# Why does peroxide lower the pH of SC-1 by *half* a logarithm?

**Question.** I am estimating the pH of the ammonia–peroxide clean SC-1 at 25 °C. The bath is mixed 1:1:5 by volume from ammonia solution, hydrogen peroxide solution and water, and I treat it as an ideal solution. With free $[\mathrm{NH_3}]=N$ and free $[\mathrm{H_2O_2}]=P$, and with $\mathrm{H^+}$ left out of the charge balance, I get

$$[\mathrm{OH^-}]=\sqrt{\frac{K_bN}{1+K_aP/K_w}} .$$

So peroxide lowers the pH by $\tfrac12\log_{10}(1+K_aP/K_w)$ at fixed free ammonia. Where does the one half come from? What is the smallest model in which the formula is exact? And what happens to it if I fix the amounts I pour in, instead of the free concentrations?

---

## Answer

The smallest model has three ions, $\mathrm{NH_4^+}$, $\mathrm{OH^-}$ and $\mathrm{HO_2^-}$, in contact with neutral molecules at fixed concentrations. The one half appears because a fall in $[\mathrm{OH^-}]$ does two things at once: it lowers the anion charge and raises the cation charge by the same factor. Putting $\mathrm{H^+}$ back changes the pH itself but leaves the shift untouched. Fixing the poured amounts adds a second term to the shift, because peroxide then also uses up free ammonia.

### Conventions and inputs

All concentrations are divided by $c^\circ=1$ mol/L, so the symbols below are pure numbers. Activities are replaced by these concentrations, the activity of water is one, and $\mathrm{pH}=-\log_{10}[\mathrm{H^+}]$. No ions are present other than those named. The equilibrium constants are

$$K_b=\frac{[\mathrm{NH_4^+}][\mathrm{OH^-}]}{[\mathrm{NH_3}]},\qquad K_a=\frac{[\mathrm{H^+}][\mathrm{HO_2^-}]}{[\mathrm{H_2O_2}]},\qquad K_w=[\mathrm{H^+}][\mathrm{OH^-}].$$

For the numbers I use assumed model parameters: p$K_w$ = 14, p$K_a$ = 11.6 and p$K_b$ = 4.75, where p$K=-\log_{10}K$. The stock solutions are assumed to contain 14 mol/L of ammonia and 10 mol/L of hydrogen peroxide, and volumes are assumed to add. The 1:1:5 mixture then contains 2 mol/L of ammonia and 1.43 mol/L of peroxide in total. All pH values below belong to this model bath.

Write $y=[\mathrm{OH^-}]$ and eliminate $[\mathrm{H^+}]=K_w/y$ from the peroxide equilibrium:

$$\frac{[\mathrm{HO_2^-}]}{[\mathrm{OH^-}]}=\frac{K_aP}{K_w}\equiv r .$$

At fixed free peroxide, $r$ is a constant: each hydroxide ion is accompanied by $r$ hydroperoxide ions, whatever the pH.

### The three-ion model

Hold $N$ and $P$ fixed, as if large reservoirs of the neutral molecules replaced whatever the reactions consume. Each ion concentration is then a function of $y$ alone:

$$[\mathrm{NH_4^+}]=\frac{K_bN}{y},\qquad [\mathrm{OH^-}]=y,\qquad [\mathrm{HO_2^-}]=ry .$$

Charge neutrality between these three ions reads

$$\frac{K_bN}{y}=(1+r)\,y, \tag{1}$$

and its positive solution is

$$y=\sqrt{\frac{K_bN}{1+r}} . \tag{2}$$

Since $\mathrm{pH}=\mathrm{p}K_w+\log_{10}y$,

$$\mathrm{pH}=\mathrm{p}K_w+\tfrac12\log_{10}(K_bN)-\tfrac12\log_{10}(1+r). \tag{3}$$

The last term vanishes at $P=0$, so it is the whole effect of peroxide at fixed $N$.

No ion can be removed from this model without losing the result:

- Without $\mathrm{NH_4^+}$ there is no positive charge, and neutrality has no solution with $y>0$.
- Without $\mathrm{HO_2^-}$ peroxide has no effect.
- Without $\mathrm{OH^-}$ in the charge balance, the 1 in $1+r$ is missing, and the peroxide-free bath has no anion.

### Where the one half comes from

Start from the bath without peroxide, where $[\mathrm{NH_4^+}]=[\mathrm{OH^-}]=y_0=\sqrt{K_bN}$. Add peroxide and, for a moment, keep $y$ at $y_0$. The anion charge would be $(1+r)y_0$, against a cation charge of $y_0$.

Now lower $y$ by a factor $s$. The anion charge becomes $(1+r)y_0/s$, while the ammonia equilibrium raises the cation charge to $s\,y_0$. The two agree when

$$s^2=1+r .$$

Each side covers half of the mismatch on a logarithmic scale. Hydroxide falls by $\sqrt{1+r}$, and the total anion charge rises by the same factor. Peroxide therefore makes the bath less alkaline and more ionic.

Take the free concentrations equal to the totals given above. Then $r$ = 359, and the three-ion model gives:

| Quantity | Without peroxide | With peroxide |
|---|---:|---:|
| $[\mathrm{OH^-}]$ in mol/L | 0.00596 | 3.14 × 10⁻⁴ |
| $[\mathrm{HO_2^-}]$ in mol/L | 0 | 0.113 |
| $[\mathrm{NH_4^+}]$ in mol/L | 0.00596 | 0.113 |
| pH | 11.776 | 10.497 |

The pH drop is 1.278, equal to $\tfrac12\log_{10}(1+r)$.

### A contrast: a cation charge that cannot respond

Replace ammonia by a fixed concentration $C$ of a singly charged cation that takes part in no equilibrium. With $\mathrm{H^+}$ still left out, neutrality becomes

$$C=(1+r)\,y\quad\Longrightarrow\quad y=\frac{C}{1+r}.$$

The cation charge can no longer respond, so hydroxide must remove the entire mismatch. The drop is now the full $\log_{10}(1+r)$. If $C$ is chosen to give the same starting pH of 11.776, the same free peroxide takes the bath to pH 9.219, a drop of 2.556. The factor one half thus comes from a cation charge that varies as $1/y$, as in equation (1), while a fixed cation charge gives the full logarithm.

The plot below shows the pH against free peroxide for both cases, with $\mathrm{H^+}$ left out: one curve holds free ammonia at $N$ = 2 mol/L, the other holds the cation charge at $C$ = 0.00596 mol/L. The curves nearly coincide at low peroxide and then separate, because at every $P$ the drop with a fixed cation charge is twice the drop with ammonia. The vertical line marks the free peroxide used for the model bath, $P$ = 1.43 mol/L.

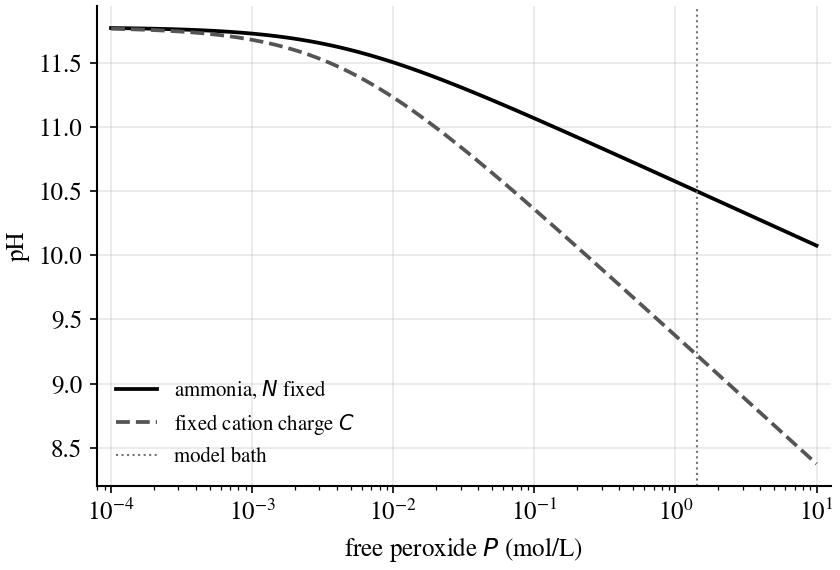

### Comparison with the general charge balance

Restore $\mathrm{H^+}$. Its concentration $K_w/y$ has the same dependence on $y$ as that of $\mathrm{NH_4^+}$, so neutrality is

$$\frac{K_bN+K_w}{y}=(1+r)\,y,$$

with the solution

$$y=\sqrt{\frac{K_bN+K_w}{1+r}} . \tag{4}$$

Equation (4) differs from equation (2) by a factor that contains no $P$. Dividing its value at $P=0$ by its value at $P$ gives

$$\mathrm{pH}(P=0)-\mathrm{pH}(P)=\tfrac12\log_{10}\!\left(1+\frac{K_aP}{K_w}\right). \tag{5}$$

So the shift at fixed free ammonia needs no assumption that $\mathrm{H^+}$ is negligible. That assumption enters the pH itself, where leaving out $\mathrm{H^+}$ makes the result too low by

$$\tfrac12\log_{10}\!\left(1+\frac{K_w}{K_bN}\right).$$

For the model bath this is 6.1 × 10⁻¹¹ pH units, with or without peroxide. The condition for leaving out $\mathrm{H^+}$ is $K_w\ll K_bN$, and peroxide does not appear in it. The reason is that $[\mathrm{H^+}]/[\mathrm{NH_4^+}]=K_w/(K_bN)$ at every $y$.

The limit $N=0$ tests equation (5) where $\mathrm{H^+}$ is the sole cation. Equation (4) then gives $[\mathrm{H^+}]=K_w/y=\sqrt{K_w+K_aP}$, the result for a weak acid at free concentration $P$ in water. The two extremes compare as follows:

| Bath, same free peroxide | pH without peroxide | pH with peroxide | Drop |
|---|---:|---:|---:|
| Free ammonia at 2 mol/L | 11.776 | 10.497 | 1.278 |
| No ammonia | 7.000 | 5.722 | 1.278 |

The starting points differ, but the shift is the same.

### What the formula says about changing the bath

Return to the three-ion model and take $1+r=r(1+1/r)$. Equation (3) becomes

$$\mathrm{pH}=\tfrac12\left(\mathrm{p}K_w-\mathrm{p}K_b+\mathrm{p}K_a\right)+\tfrac12\log_{10}\frac{N}{P}-\tfrac12\log_{10}\!\left(1+\frac1r\right). \tag{6}$$

For $r\gg1$ the last term tends to zero, and the pH depends on the free concentrations through their ratio. The response to peroxide alone is

$$\frac{\partial\,\mathrm{pH}}{\partial\log_{10}P}=-\frac12\,\frac{r}{1+r},$$

which runs from zero at small $r$ to $-\tfrac12$ at large $r$. The response to $\log_{10}N$ is $+\tfrac12$ at every $r$.

Suppose both free concentrations are divided by the same factor $D$. The ratio $N/P$ stays fixed and $r$ becomes $r/D$, so the pH falls by

$$\tfrac12\log_{10}\frac{1+D/r}{1+1/r}.$$

For $D$ = 10 this is 0.0054 pH units. Without peroxide, equation (3) gives a fall of $\tfrac12\log_{10}D$, which is 0.5000 pH units. In the model, the peroxide equilibrium therefore protects the pH against joint dilution.

### Fixing the poured amounts

A closed bath has no reservoirs. It has fixed totals

$$N_t=[\mathrm{NH_3}]+[\mathrm{NH_4^+}],\qquad P_t=[\mathrm{H_2O_2}]+[\mathrm{HO_2^-}].$$

Combining these with the equilibria, and writing $\kappa=K_a/K_w$, gives

$$[\mathrm{NH_4^+}]=\frac{K_bN_t}{K_b+y},\qquad [\mathrm{HO_2^-}]=\frac{\kappa P_t\,y}{1+\kappa y}.$$

The full charge balance is then

$$\frac{K_bN_t}{K_b+y}+\frac{K_w}{y}-y-\frac{\kappa P_t\,y}{1+\kappa y}=0. \tag{7}$$

For $y>0$ the left side decreases steadily from $+\infty$ to $-\infty$, so there is one positive root. The peroxide term is negative and moves this root to a smaller $y$.

Let $N_0$ be the free ammonia in the closed bath without peroxide, and let $N_1$ and $P_1$ be the free concentrations after mixing with peroxide. Equation (4) remains true in both baths when their own free concentrations are inserted, because it uses the equilibria and neutrality alone. Taking the ratio of its two values gives the drop at fixed totals:

$$\Delta=\tfrac12\log_{10}(1+\kappa P_1)+\tfrac12\log_{10}\frac{K_bN_0+K_w}{K_bN_1+K_w}, \tag{8}$$

where $\Delta$ is the pH without peroxide minus the pH with it.

The first term is the fixed-ammonia result at the actual free peroxide. The second is the cost of converting more $\mathrm{NH_3}$ into $\mathrm{NH_4^+}$. It is positive: free ammonia equals $N_ty/(K_b+y)$, which increases with $y$, and peroxide lowers $y$.

Solving equation (7) for the model bath gives free concentrations of $N_1$ = 1.89 mol/L and $P_1$ = 1.32 mol/L. The two ways of fixing the composition compare as follows:

| What is held fixed | pH without peroxide | pH with peroxide | Drop |
|---|---:|---:|---:|
| Free $N=N_t$, free $P=P_t$ | 11.776 | 10.497 | 1.2781 |
| Totals $N_t$, $P_t$ | 11.775 | 10.502 | 1.2726 |

In the second row, the two terms of equation (8) contribute 1.2614 and 0.0112.

The closed bath ends 0.0048 pH units above the fixed-reservoir estimate. Ionisation consumes both neutral molecules. Less free ammonia lowers $y$, while less free peroxide raises it. Here $1+\kappa P$ shrinks by the larger factor, so the second effect wins.

### Result

For free concentrations $N$ and $P$,

$$\mathrm{pH}=\mathrm{p}K_w+\tfrac12\log_{10}\frac{K_bN+K_w}{1+K_aP/K_w},$$

and the three-ion formula follows when $K_w\ll K_bN$. For the assumed 1:1:5 bath, inserting the poured concentrations as free ones gives pH 10.50, and solving the closed bath gives pH 10.50. The drop $\tfrac12\log_{10}(1+K_aP/K_w)$ compares baths with equal free ammonia. For equal poured ammonia, equation (8) supplies the additional term.